\section*{Comments on the Lado criterion for the reference HNC closure}

\paragraph{Comment 1: premises and signs.}
A homogeneous classical fluid of number density $\rho$ and inverse temperature $\beta=1/(k_BT)$ has the spherical pair potential $u(r)$, which decays faster than $r^{-3}$. Write $v=\beta u$, $e=\exp(-v)$, $g=1+h=e\,y$, where $y$ is the cavity function. The direct correlation function $c$ follows from the Ornstein--Zernike equation, in Fourier space
\begin{equation}
\hat c(k)=\frac{\hat h(k)}{1+\rho\hat h(k)},\qquad 1+\rho\hat h(k)>0 .
\label{oz}
\end{equation}
The bridge function enters with a plus sign. The reference HNC (RHNC) closure replaces it by that of hard spheres of diameter $\sigma$ at the same density:
\begin{equation}
\ln y(r)=h(r)-c(r)+B_0(r;\rho,\sigma).
\label{closure}
\end{equation}
This replacement is the universality premise. It leaves $\sigma$ undetermined.

The reference functions carry a subscript 0, with $e_0=\Theta(r-\sigma)$. Three things are required of them: they obey \eqref{oz}; they obey \eqref{closure}, which defines $B_0$ inside the core as well, because $y_0$ is continuous there; and the reference excess free energy per particle, $a_0$ in units of $k_BT$, belongs to the virial pressure of the same $y_0$. For hard spheres this pressure is $Z_0-1=\frac{2\pi}{3}\rho\sigma^3y_0(\sigma)$. Since $a_0$ depends on $\rho\sigma^3$ alone, $\sigma\,\partial a_0/\partial\sigma=3\rho\,\partial a_0/\partial\rho=3(Z_0-1)$, so
\begin{equation}
\left(\frac{\partial a_0}{\partial\sigma}\right)_{\rho}=2\pi\rho\sigma^2y_0(\sigma).
\label{a0}
\end{equation}
Solutions are assumed to vary differentiably with the parameters, apart from the jump of $g_0$ at $\sigma$.

\paragraph{Comment 2: a functional whose stationary point is the closure.}
Let
\begin{equation}
\mathcal A=\frac{\rho}{2}\int\!\left[g\ln g+(v-B_0)g-h\right]d\mathbf r+\mathcal R[h],
\label{func}
\end{equation}
\begin{equation}
\mathcal R=\frac{1}{2\rho}\int\!\frac{d\mathbf k}{(2\pi)^3}\left[\rho\hat h-\ln(1+\rho\hat h)-\tfrac12(\rho\hat h)^2\right].
\end{equation}
With $q=\rho\hat h$, the bracket in $\mathcal R$ has the derivative $q/(1+q)-q=\rho(\hat c-\hat h)$. By Parseval's theorem,
\begin{equation}
\delta\mathcal R=\frac{\rho}{2}\int(c-h)\,\delta h\,d\mathbf r .
\label{dr}
\end{equation}
The remaining terms contribute $\frac{\rho}{2}(\ln g+v-B_0)\,\delta h$, because the derivative of $g\ln g$ is $\ln g+1$ and the $-h$ removes the 1. The sum vanishes for arbitrary $\delta h$ when $\ln g+v=h-c+B_0$, which is \eqref{closure}.

\paragraph{Comment 3: one derivative that also covers hard cores.}
For a hard core $v$ is infinite, so it is safer to write $g\ln g+vg=g\ln y$. Let $\lambda$ be any parameter on which $e$ and $B_0$ depend, with $\rho$ fixed, and let a prime denote $\partial/\partial\lambda$. On the solution,
\begin{equation}
\frac{d\mathcal A}{d\lambda}=\frac{\rho}{2}\int\!\left[g'(\ln y-B_0)+g(\ln y)'-gB_0'-g'+(c-h)g'\right]d\mathbf r .
\end{equation}
By \eqref{closure} the first and last terms cancel. Further, $g(\ln y)'=e\,y'$ and $g'=e\,y'+y\,e'$. What remains is
\begin{equation}
\frac{d\mathcal A}{d\lambda}=-\frac{\rho}{2}\int\!\left[y\,e'+g\,B_0'\right]d\mathbf r .
\label{master}
\end{equation}
Where $v$ is finite, $-y\,e'=g\,v'$. No derivative of the unknown $h$ survives.

\paragraph{Comment 4: the constant that the closure cannot supply.}
Equation \eqref{closure} is unchanged if a function of $\rho$ and $\sigma$ is added to $\mathcal A$. Thermodynamics fixes it. For pairwise potentials, changing $e$ at fixed density changes the excess free energy per particle at the rate $-\frac{\rho}{2}\int y\,e'\,d\mathbf r$. Equation \eqref{master} has this rate if $B_0$ is held fixed during the change. Let the change start from the hard spheres of diameter $\sigma$, where the free energy is $a_0$ and the functional has the value $\mathcal A_0$. Then
\begin{equation}
a(\rho,\beta,\sigma)=\mathcal A-\mathcal A_0+a_0 .
\label{free}
\end{equation}
The difference $a_0-\mathcal A_0$ depends on $\sigma$ and has to be differentiated too.

\paragraph{Comment 5: the criterion.}
Differentiate \eqref{free} with respect to $\sigma$ at fixed $\rho$ and $\beta$. In the first term $e$ does not depend on $\sigma$, so \eqref{master} gives
\begin{equation}
\frac{\partial\mathcal A}{\partial\sigma}=-\frac{\rho}{2}\int g\,\frac{\partial B_0}{\partial\sigma}\,d\mathbf r .
\end{equation}
In the second, $\partial e_0/\partial\sigma=-\delta(r-\sigma)$, and
\begin{equation}
\frac{\partial\mathcal A_0}{\partial\sigma}=2\pi\rho\sigma^2y_0(\sigma)-\frac{\rho}{2}\int g_0\,\frac{\partial B_0}{\partial\sigma}\,d\mathbf r .
\end{equation}
The contact term equals \eqref{a0} and cancels against $\partial a_0/\partial\sigma$. Therefore
\begin{equation}
\left(\frac{\partial a}{\partial\sigma}\right)_{\rho,\beta}=-\frac{\rho}{2}\int\left[g(r)-g_0(r)\right]\frac{\partial B_0(r)}{\partial\sigma}\,d\mathbf r .
\label{slope}
\end{equation}
Setting this to zero and multiplying by the nonzero factor $-2\sigma/\rho$ gives the Lado criterion,
\begin{equation}
\boxed{\int\left[g(r)-g_0(r)\right]\sigma\,\frac{\partial B_0(r)}{\partial\sigma}\,d\mathbf r=0 .}
\label{lado}
\end{equation}
The derivative of $B_0$ is taken at fixed $r$ and $\rho$. With $B_0=b(r/\sigma,\eta)$ and $\eta=\pi\rho\sigma^3/6$ it reads $\sigma\,\partial B_0/\partial\sigma=-r\,\partial B_0/\partial r+3\eta\,\partial b/\partial\eta$; the second term belongs to it. The region $r<\sigma$ contributes wherever $g$ is nonzero there. Equation \eqref{lado} states stationarity; whether the point is a minimum needs a separate check.

\paragraph{Comment 6: why the virial and energy routes then agree.}
Use $\mathbf x=\rho^{1/3}\mathbf r$ and $\tau=\rho^{1/3}\sigma$. In these variables the density in \eqref{func} becomes 1, and $B_0$, $\mathcal A_0$ and $a_0$ depend on the state through $\tau$ alone. At fixed $\tau$ the density enters through $u(x\rho^{-1/3})$, for which $\rho\,\partial u/\partial\rho=-\frac13 r\,u'(r)$, with $u'=du/dr$. Equation \eqref{master} in the scaled variables yields
\begin{equation}
\rho\left(\frac{\partial a}{\partial\rho}\right)_{\tau,\beta}=-\frac{\rho\beta}{6}\int g\,r\,u'(r)\,d\mathbf r=Z_{\rm vir}-1 ,
\label{vir}
\end{equation}
the virial expression. Likewise, at fixed $\rho$ and $\sigma$,
\begin{equation}
\beta\left(\frac{\partial a}{\partial\beta}\right)_{\rho,\sigma}=\frac{\rho\beta}{2}\int g\,u\,d\mathbf r=\frac{\beta U_{\rm ex}}{N} ,
\end{equation}
the energy expression. Now let $\sigma$ be any smooth function of the state. Since $\ln\tau=\ln\sigma+\frac13\ln\rho$, the chain rule gives
\begin{align}
\rho\frac{da}{d\rho}&=Z_{\rm vir}-1+\left(\frac13+\frac{\partial\ln\sigma}{\partial\ln\rho}\right)\sigma\frac{\partial a}{\partial\sigma},
\label{pr}\\
\beta\frac{da}{d\beta}&=\frac{\beta U_{\rm ex}}{N}+\frac{\partial\ln\sigma}{\partial\ln\beta}\,\sigma\frac{\partial a}{\partial\sigma}.
\label{en}
\end{align}
Under \eqref{lado} both extra terms vanish, so pressure and energy are derivatives of one function $a(\rho,\beta)$. A constant $\sigma$ removes the extra term in \eqref{en} but leaves $\frac13\sigma\,\partial a/\partial\sigma$ in \eqref{pr}. Nothing in this argument involves the compressibility equation, so agreement with that route does not follow from it.

\paragraph{Comment 7: a limit in which the criterion is one integral.}
Take the Percus--Yevick (PY) hard-sphere fluid as reference, with $a_0$ from its virial pressure; this meets the premises of Comment 1. Its closure is $y_0=1+\gamma_0$ with $\gamma_0=h_0-c_0$, so $B_0=\ln(1+\gamma_0)-\gamma_0$. To first order in density, $\gamma_0=\rho V$, where $V$ is the overlap volume of two spheres of radius $\sigma$ at distance $r$. For $r<2\sigma$,
\begin{equation}
V=2\pi\int_{r/2}^{\sigma}(\sigma^2-z^2)\,dz=\frac{\pi}{12}(2\sigma-r)^2(4\sigma+r),\qquad \frac{\partial V}{\partial\sigma}=2\pi\sigma(2\sigma-r),
\end{equation}
and $V=0$ beyond. Hence $B_0=-\frac12\rho^2V^2$ to leading order. At the same order \eqref{lado} needs $g=e^{-v}$ and $g_0=\Theta(r-\sigma)$. Dividing out constants and powers of $\rho$ leaves
\begin{equation}
D(\sigma)\equiv\int_0^{2\sigma}e^{-v(r)}(2\sigma-r)^3(4\sigma+r)\,r^2\,dr-\kappa\,\sigma^7=0,
\label{dilute}
\end{equation}
\begin{equation}
\kappa=\int_1^2(2-t)^3(4+t)\,t^2\,dt .
\end{equation}
The second term comes from $g_0$ with $r=\sigma t$. In this limit $\sigma$ depends on temperature and not on density.

\paragraph{Comment 8: the same limit of the free energy.}
Let $\Delta a$ be the difference between the RHNC free energy and the plain HNC one, which has $B_0=0$. To first order in $B_0$, stationarity gives the change $-\frac{\rho}{2}\int gB_0\,d\mathbf r$ in $\mathcal A$, and the same with $g_0$ in $\mathcal A_0$. There remains the difference between the PY and HNC free energies of the hard spheres. Both closures share $\gamma_0$ through order $\rho^2$, while their contact values are $1+\gamma_0$ and $e^{\gamma_0}$. By \eqref{a0} the $\sigma$ derivative of this difference is $-\pi\rho^3\sigma^2V(\sigma)^2$, with $V(\sigma)=\frac{5\pi}{12}\sigma^3$ at $r=\sigma$. Integration from zero diameter gives $\Delta a=\rho^3a_3$ with
\begin{equation}
a_3(\sigma)=\frac14\int(g-g_0)V^2\,d\mathbf r-\frac{\pi}{9}\left(\frac{5\pi}{12}\right)^2\sigma^9 .
\label{a3}
\end{equation}
In $da_3/d\sigma$ the moving step of $g_0$ contributes $+\pi\sigma^2V(\sigma)^2$, which cancels the derivative of the last term. Thus $da_3/d\sigma=\frac{\pi^3}{3}\sigma D(\sigma)$, in accord with \eqref{slope}.

The bridge function changes $g$ by $-\frac12\rho^2V^2e^{-v}$ at this order. The virial expression then changes by $\rho^3z_3$, where
\begin{equation}
z_3=\frac{1}{12}\int e^{-v}\,r\,\frac{dv}{dr}\,V^2\,d\mathbf r,\qquad z_3=3a_3-\frac{\sigma}{3}\frac{da_3}{d\sigma}.
\label{z3}
\end{equation}
The second relation is \eqref{pr} at constant $\sigma$. So $z_3$ and $3a_3$ are two values for the bridge contribution to the fourth virial coefficient, and they coincide when $D(\sigma)=0$.

\paragraph{Comment 9: where the Girifalco potential comes from.}
Model each C$_{60}$ molecule as a spherical shell of diameter $d$, uniformly covered with sites that interact through an attraction $\propto q^{-6}$ and a repulsion $\propto q^{-12}$ at site distance $q$. The average of a function $F(q)$ over a shell of radius $R=d/2$, seen from a point at distance $t>R$ from its centre, is $\frac{1}{2tR}\int_{t-R}^{t+R}F(q)\,q\,dq$. Applying this twice to $q^{-n}$ for centres at distance $r=sd>d$ gives
\begin{equation}
\langle q^{-n}\rangle=\frac{d^{-n}P_{n-3}(s)}{(n-2)(n-3)},\quad P_m(s)=\frac1s\left[\frac{1}{(s-1)^m}+\frac{1}{(s+1)^m}-\frac{2}{s^m}\right].
\end{equation}
With the constant prefactors collected in $K_6$ and $K_{12}$,
\begin{equation}
u(r)=-K_6P_3(r/d)+K_{12}P_9(r/d).
\end{equation}

\paragraph{Comment 10: numerical illustration.}
The model parameters are assumed: $d=0.71$ nm, $K_6=47$ meV and $K_{12}=0.085$ meV. The potential is set to infinity below $r_c=1.1\,d$, also an assumed value; at $r_c$ the Boltzmann factor is already below $10^{-100}$, and the virial term from this cut is dropped. The temperature is 2000 K, and the fluid is taken in the dilute limit of Comment 7.

The potential crosses zero at $r_z=0.9592$ nm. With $\kappa=1.924$, the function $D$ is negative at $\sigma=r_c/2$, where its integral vanishes, and evaluation shows it positive at $\sigma=r_z$. By continuity a root lies between them. Solving \eqref{dilute} numerically gives
\begin{equation}
\sigma_L=0.7244\ \text{nm},\qquad \sigma_L/r_z=0.755.
\end{equation}
Numerical minimisation of \eqref{a3} between 0.6$\,d$ and $r_z$ returns the same diameter, so the stationary point is a minimum here.

The two routes to the bridge contribution to the fourth virial coefficient can now be compared:
\begin{center}
\begin{tabular}{lcc}
Diameter & $3a_3$ (nm$^9$) & $z_3$ (nm$^9$)\\
$\sigma_L$ & −0.1583 & −0.1583\\
$r_z$, held constant & 3.663 & −2.072
\end{tabular}
\end{center}
At $\sigma_L$ the free-energy and virial values agree. At the constant diameter $r_z$ the free-energy value is the larger one, by $\frac{\pi^3}{9}\sigma^2D(\sigma)$ evaluated at $\sigma=r_z$, as \eqref{z3} requires. For this model in its dilute limit, the Lado diameter lets a single free energy deliver both the energy and the virial pressure.

The plot below shows $3a_3$ and $z_3$, the two values for the bridge contribution to the fourth virial coefficient, against the reference diameter $\sigma$ at 2000 K, with the potential parameters given above. The curves cross at $\sigma_L$, where $3a_3$ has its minimum, and separate on either side of it.

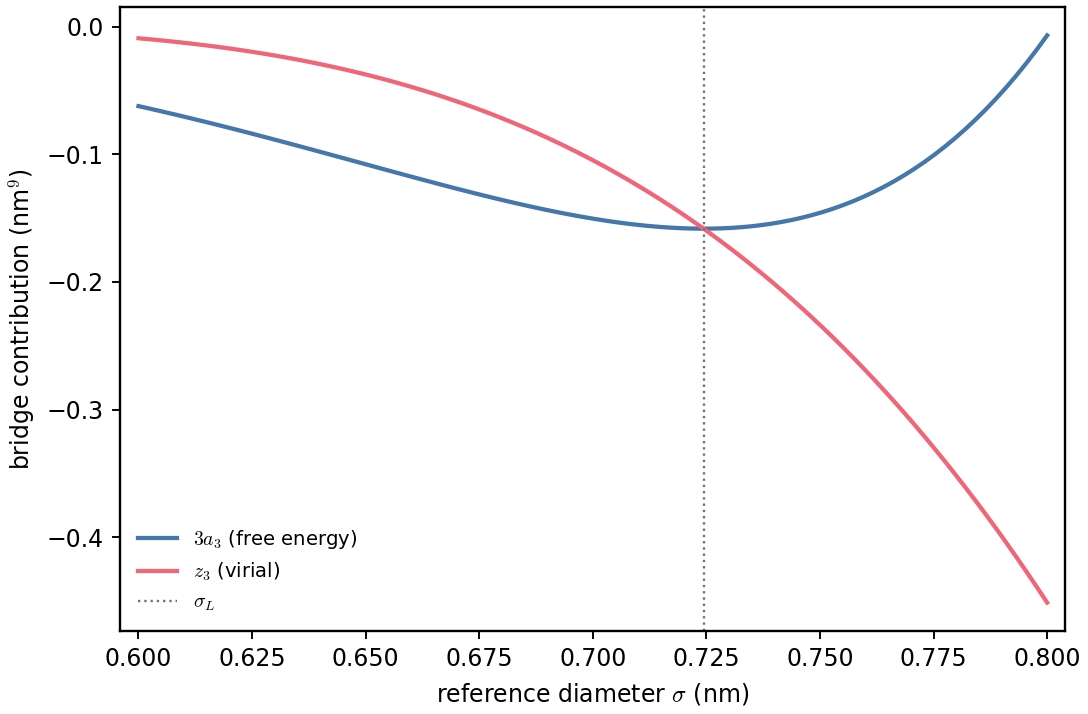

